# Jordan block dynamics and fractional-power splitting at an exceptional point

## Statement

An exceptional point is a parameter value at which eigenvalues of a matrix coalesce together with their eigenvectors, so that a Jordan block of size $n\ge2$ appears. Write the block as $J=\lambda\mathbf 1+N$, where $N$ has ones directly above the diagonal and zeros elsewhere.

**Dynamics.** The propagator of $\dot x=Jx$ is

$$e^{tJ}=e^{\lambda t}\sum_{j=0}^{n-1}\frac{t^jN^j}{j!}.\tag{1}$$

**Splitting.** Call a fixed matrix $V$ generic if its lower left entry $V_{n1}$ is nonzero. As $\varepsilon\to0^+$, the eigenvalues of $J+\varepsilon V$ are then

$$\lambda_j=\lambda+(\varepsilon V_{n1})^{1/n}e^{2\pi ij/n}+O(\varepsilon^{2/n}),\qquad j=0,\dots,n-1,\tag{2}$$

with any fixed choice of the $n$th root.

**Two modes.** For $k,g>0$, the matrix

$$M=\begin{pmatrix}ig&k\\k&-ig\end{pmatrix}\tag{3}$$

has eigenvalues $\pm\Omega$, where $\Omega=\sqrt{k^2-g^2}$. It has an exceptional point at $k=g$, where $e^{-iMt}=\mathbf 1-iMt$.

## Model

Model an yttrium iron garnet (YIG) sphere in a microwave cavity by one photon amplitude $a$ and one magnon amplitude $m$. The premises are equal mode frequencies, linear coupling $k$ in rotating-wave form, no drive, and constant amplitude decay rates $\kappa_m>\kappa_a>0$. The coupling and the rates are in angular-frequency units. In the frame rotating at the common frequency,

$$\dot a=-\kappa_a a-ikm,\qquad \dot m=-\kappa_m m-ika.\tag{4}$$

For $\psi=(a,m)^T$ this reads $\dot\psi=A\psi$, with

$$A=-\Gamma\mathbf 1-iM,\qquad \Gamma=\frac{\kappa_a+\kappa_m}{2},\qquad g=\frac{\kappa_m-\kappa_a}{2}.$$

The cavity starts excited and the magnon empty, $\psi(0)=(1,0)^T$, so $|a|^2$ and $|m|^2$ are occupations relative to the initial photon number. We seek $\psi(t)$ at $k=g$.

## A wrong attempt

**This attempt is wrong, and so is its result (W4).**

The right eigenvectors of $M$ are

$$r_\pm=\begin{pmatrix}k\\ \pm\Omega-ig\end{pmatrix},\qquad Mr_\pm=\pm\Omega\,r_\pm.\tag{W1}$$

Since $M$ is symmetric, the left eigenvectors are $r_\pm^T$. Normalise by the left-right overlap $s_\pm=r_\pm^Tr_\pm$ to obtain, for every $k$, a complete pair of projectors:

$$P_\pm=\frac{r_\pm r_\pm^T}{s_\pm},\qquad P_++P_-=\mathbf 1.\tag{W2}$$

Each component evolves with its own eigenvalue:

$$e^{tA}=e^{-\Gamma t}\left(e^{-i\Omega t}P_++e^{i\Omega t}P_-\right).\tag{W3}$$

At $k=g$ both phase factors equal 1 and the bracket reduces to $P_++P_-$. With the subscript w marking the wrong result,

$$\left(e^{tA}\right)_{\rm w}=e^{-\Gamma t}\mathbf 1,\qquad a_{\rm w}=e^{-\Gamma t},\qquad m_{\rm w}=0.\tag{W4}$$

## The symptom

The result does not solve the equations of motion. At $k=g$, equation (4) requires $\dot m(0)=-ig$, whereas (W4) leaves the magnon empty despite the coupling.

It also loses track of excitations. The coupling terms cancel in the balance that follows from (4),

$$\frac{d}{dt}\left(|a|^2+|m|^2\right)=-2\kappa_a|a|^2-2\kappa_m|m|^2.$$

The total occupation therefore decays at least as fast as $e^{-2\kappa_at}$, and the fractions leaving through the two loss channels obey

$$\eta_a+\eta_m=1,\qquad \eta_a=2\kappa_a\int_0^\infty|a|^2dt,\qquad \eta_m=2\kappa_m\int_0^\infty|m|^2dt.\tag{5}$$

The attempt gives $\eta_a=\kappa_a/\Gamma$ and $\eta_m=0$. A fraction $g/\Gamma$ is unaccounted for.

## The faulty line

The fault is (W2), which divides by an overlap that was never evaluated:

$$s_\pm=k^2+(\pm\Omega-ig)^2=2\Omega(\Omega\mp ig).$$

Because $(\Omega-ig)(\Omega+ig)=k^2\ne0$, the overlap vanishes if and only if $\Omega=0$. There both eigenvectors become $g(1,-i)^T$. This single vector cannot span the plane, and no rescaling makes its overlap nonzero.

The same zero occurs in every Jordan block with $n\ge2$. In terms of the standard basis vectors, its right eigenvector is $e_1$ and its left eigenvector is $e_n^T$. Their overlap is $e_n^Te_1=0$, and a similarity transformation preserves it.

For $\Omega\ne0$, line (W2) is valid and gives

$$P_\pm=\frac12\left(\mathbf 1\pm\frac{M}{\Omega}\right).$$

Each projector diverges as $\Omega\to0$, although their sum stays equal to $\mathbf 1$. Inserting them into (W3) yields

$$e^{tA}=e^{-\Gamma t}\left(\cos\Omega t\;\mathbf 1-i\,\frac{\sin\Omega t}{\Omega}\,M\right).\tag{6}$$

The second term is a vanishing difference of phase factors multiplied by a diverging matrix. Its limit inside the bracket is $-iMt$, which (W4) discarded by treating the projectors as finite.

## The mended derivation

**Proof of (1).** The matrices $\lambda\mathbf 1$ and $N$ commute, so $e^{tJ}=e^{\lambda t}e^{tN}$. Each multiplication by $N$ moves the line of ones up by one diagonal. Hence $N^n=0$, and the exponential series ends at $j=n-1$.

**Proof of (2).** Let $z$ be the eigenvalue shift from $\lambda$. We have $\det(z\mathbf 1-N)=z^n$, and multiplication by $z\mathbf 1-N$ confirms that its adjugate is $\sum_{j=0}^{n-1}z^{n-1-j}N^j$. Jacobi's formula for the derivative of a determinant then gives

$$\det(z\mathbf 1-N-\varepsilon V)=z^n-\varepsilon\sum_{j=0}^{n-1}z^{n-1-j}\operatorname{tr}(N^jV)+O(\varepsilon^2).$$

Since $N^{n-1}=e_1e_n^T$, the term of the sum that is free of $z$ is $V_{n1}$. Put $\varepsilon=\delta^n$ and $z=\delta w$, and divide by $\delta^n$. The eigenvalue equation becomes

$$w^n-V_{n1}+O(\delta)=0,$$

with a left side polynomial in $w$ and $\delta$. For $V_{n1}\ne0$ its $n$ roots at $\delta=0$ are simple. By the implicit function theorem each moves by $O(\delta)$, which proves (2).

**The two modes.** The matrix (3) is traceless and satisfies $M^2=(k^2-g^2)\mathbf 1$, so its eigenvalues are $\pm\Omega$. At $k=g$ it is nonzero with $M^2=0$. Replace the eigenvector basis by the Jordan chain

$$u_2=\begin{pmatrix}1\\0\end{pmatrix},\qquad u_1=-iMu_2=g\begin{pmatrix}1\\-i\end{pmatrix}.$$

Then $Au_1=-\Gamma u_1$ and $Au_2=-\Gamma u_2+u_1$. In this basis $A$ is a Jordan block with $n=2$ and $\lambda=-\Gamma$, and (1) gives $e^{tA}=e^{-\Gamma t}(\mathbf 1-iMt)$, in agreement with the limit of (6). Thus

$$a=(1+gt)\,e^{-\Gamma t},\qquad m=-igt\,e^{-\Gamma t}.\tag{7}$$

This solution has the required slope $\dot m(0)=-ig$. Using $\int_0^\infty t^je^{-2\Gamma t}dt=j!/(2\Gamma)^{j+1}$, we find

$$\eta_a=\frac{\kappa_a}{\Gamma}\left(1+\frac g\Gamma+\frac{g^2}{2\Gamma^2}\right),\qquad \eta_m=\frac{\kappa_mg^2}{2\Gamma^3}.\tag{8}$$

With $\kappa_a=\Gamma-g$ and $\kappa_m=\Gamma+g$ these add to 1, as (5) demands.

Now change the coupling to $k=g(1+\varepsilon)$. This adds $-i\varepsilon g\sigma_x$ to $A$, where $\sigma_x$ exchanges the two components. Since $-ig\sigma_xu_1=gu_1-2g^2u_2$, the perturbation has $V_{21}=-2g^2$ in the chain basis. Equation (2) gives the leading shifts $\pm ig\sqrt{2\varepsilon}$, hence an angular-frequency splitting $2g\sqrt{2\varepsilon}$. The eigenvalues of (3) confirm this:

$$2\Omega=2g\sqrt{2\varepsilon}\,\sqrt{1+\varepsilon/2}.\tag{9}$$

By contrast, (W4) implies the generator $-\Gamma\mathbf 1$, which the same perturbation would split linearly, by $2g\varepsilon$.

## Size of the error

Take the assumed model rates $\kappa_a/2\pi$ = 0.5 MHz and $\kappa_m/2\pi$ = 2.5 MHz; the numbers below belong to this model. Then $\Gamma/2\pi$ = 1.50 MHz, and the exceptional point lies at $k/2\pi$ = 1 MHz. By (7), the magnon occupation peaks at $t_*=1/\Gamma$ = 106 ns. For the splitting, take a relative change of coupling $\varepsilon$ = 0.01.

| Quantity | Wrong attempt | Mended result |
|---|---|---|
| Photon occupation at $t_*$ | 0.135 | 0.376 |
| Magnon occupation at $t_*$ | 0 | 0.0601 |
| Fraction lost through the cavity, $\eta_a$ | 0.333 | 0.630 |
| Fraction lost through the magnon, $\eta_m$ | 0 | 0.370 |
| Sum $\eta_a+\eta_m$ | 0.333 | 1 |
| Frequency splitting at $k=g(1+\varepsilon)$, in kHz | 20 | 284 |

The leading square-root law gives a splitting of 283 kHz. The linear law falls short of (9) by the factor $\sqrt{1+2/\varepsilon}$ = 14.2, and the attempt underestimates the photon occupation at $t_*$ by the factor $(1+g/\Gamma)^2$ = 2.78.

In the Euclidean norm, the relative error of the state is

$$\frac{\lVert\psi-\psi_{\rm w}\rVert}{\lVert\psi\rVert}=\frac{\sqrt2\,gt}{\sqrt{(1+gt)^2+g^2t^2}}.$$

It equals 52.5 % at $t_*$ and tends to 1 as $t\to\infty$.

The plot below shows the occupations against time at the exceptional point $k=g$, for $\kappa_a/2\pi$ = 0.5 MHz and $\kappa_m/2\pi$ = 2.5 MHz. The photon occupation from (7) exceeds the pure exponential of the wrong attempt by the factor $(1+gt)^2$. The magnon, which (W4) leaves empty at all times, reaches an occupation of 0.0601 at $t_*$ = 106 ns and then decays.

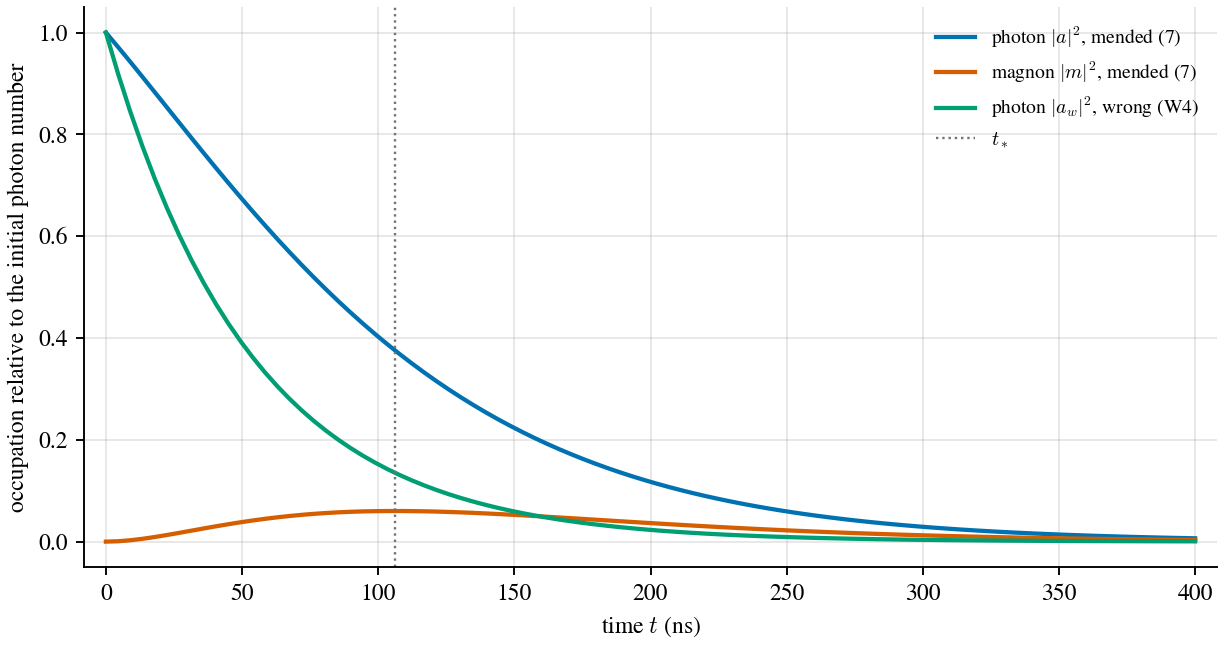

